# Moving a band edge to a new lattice

**Problem.** An electron of mass $m$ moves along a row of attractive delta wells of strength $\lambda$, spaced $a$ apart. Energy is measured from the potential between the wells. The data sheet gives the exact top edge $E$ of the lowest band for three spacings. For a fourth lattice, with $a=1.00$ nm, find

1. the strength at which the top edge reaches zero,
2. the top edge at $\lambda=0.20$ eV nm.

Use panel (a) for the numbers.

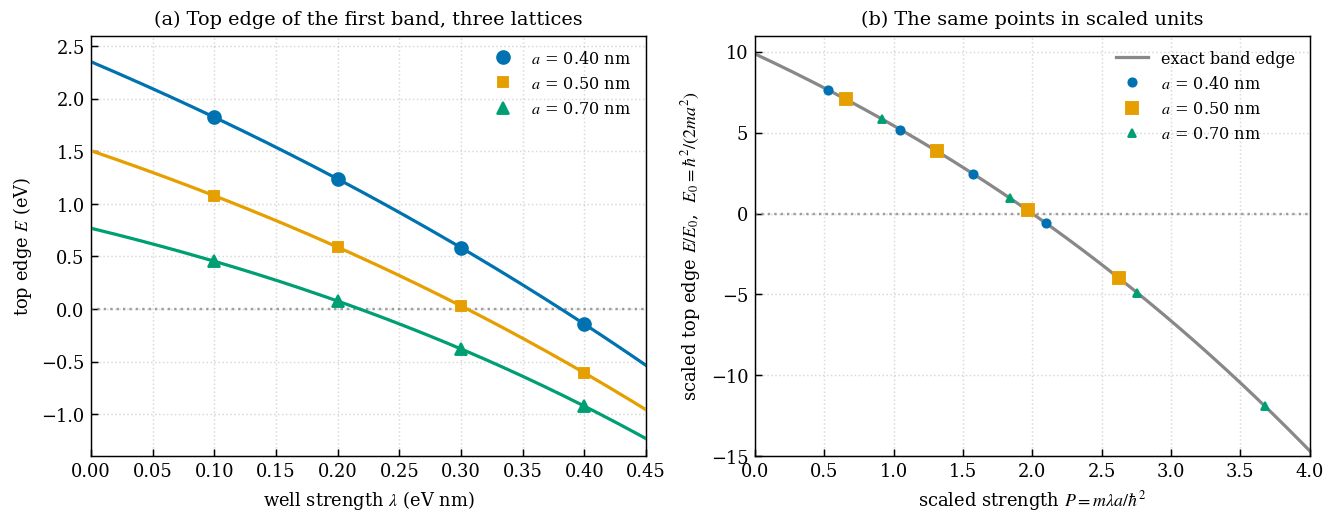

**The law.** A delta well has no width, so $a$ is the only length in the potential. Measure distance in units of $a$ and energy in units of $E_0=\hbar^2/(2ma^2)$, and the Schrödinger equation keeps a single parameter, $P=m\lambda a/\hbar^2$. This is why the markers from all three lattices share the grey curve in panel (b). For a fixed mass, it gives a rule for passing between lattices:

$$\text{equal }\lambda a\quad\Rightarrow\quad\text{equal }Ea^2 .$$

**Part 1.** Zero energy stays zero under any rescaling, so every crossing of the dotted line in panel (a) must have the same $\lambda a$. The blue curve crosses near $0.38$ eV nm and the green one near $0.22$ eV nm:

$$0.38\times0.40=0.152,\qquad 0.22\times0.70=0.154\quad(\text{eV nm}^2).$$

The products agree within reading accuracy. For $a=1.00$ nm the crossing therefore lies at $\lambda\approx0.15$ eV nm. At $0.20$ eV nm the top edge must already be negative.

**Part 2.** The new lattice has $\lambda a=0.20$ eV nm². On the orange curve, with $a=0.50$ nm, the same product occurs at $\lambda=0.40$ eV nm, where there is a marker. Read its energy. The new spacing is twice as large, so

$$E_{\text{new}}=\left(\frac{0.50}{1.00}\right)^2E_{\text{orange}}=\tfrac14E_{\text{orange}} .$$

**Check from another lattice.** On the green curve the matching strength is $0.20/0.70=0.286$ eV nm. The curve there is at about $-0.31$ eV, which gives

$$E_{\text{new}}\approx0.49\times(-0.31)\ \text{eV}\approx-0.15\ \text{eV}.$$

Your quarter of the orange value should agree. The two readings differ by a factor of about two in eV, yet they belong to one point of the grey curve, near $P=2.6$.

**Where the rule needs more care.** Wells of finite width bring in a second length. The rule then holds only if the width is scaled along with $a$, at fixed well shape.

**Now you.** Take $a=0.80$ nm and $\lambda=0.35$ eV nm. One marker in panel (a) has exactly the right $\lambda a$. Find it and rescale its energy.

*Answer:* about $-0.7$ eV.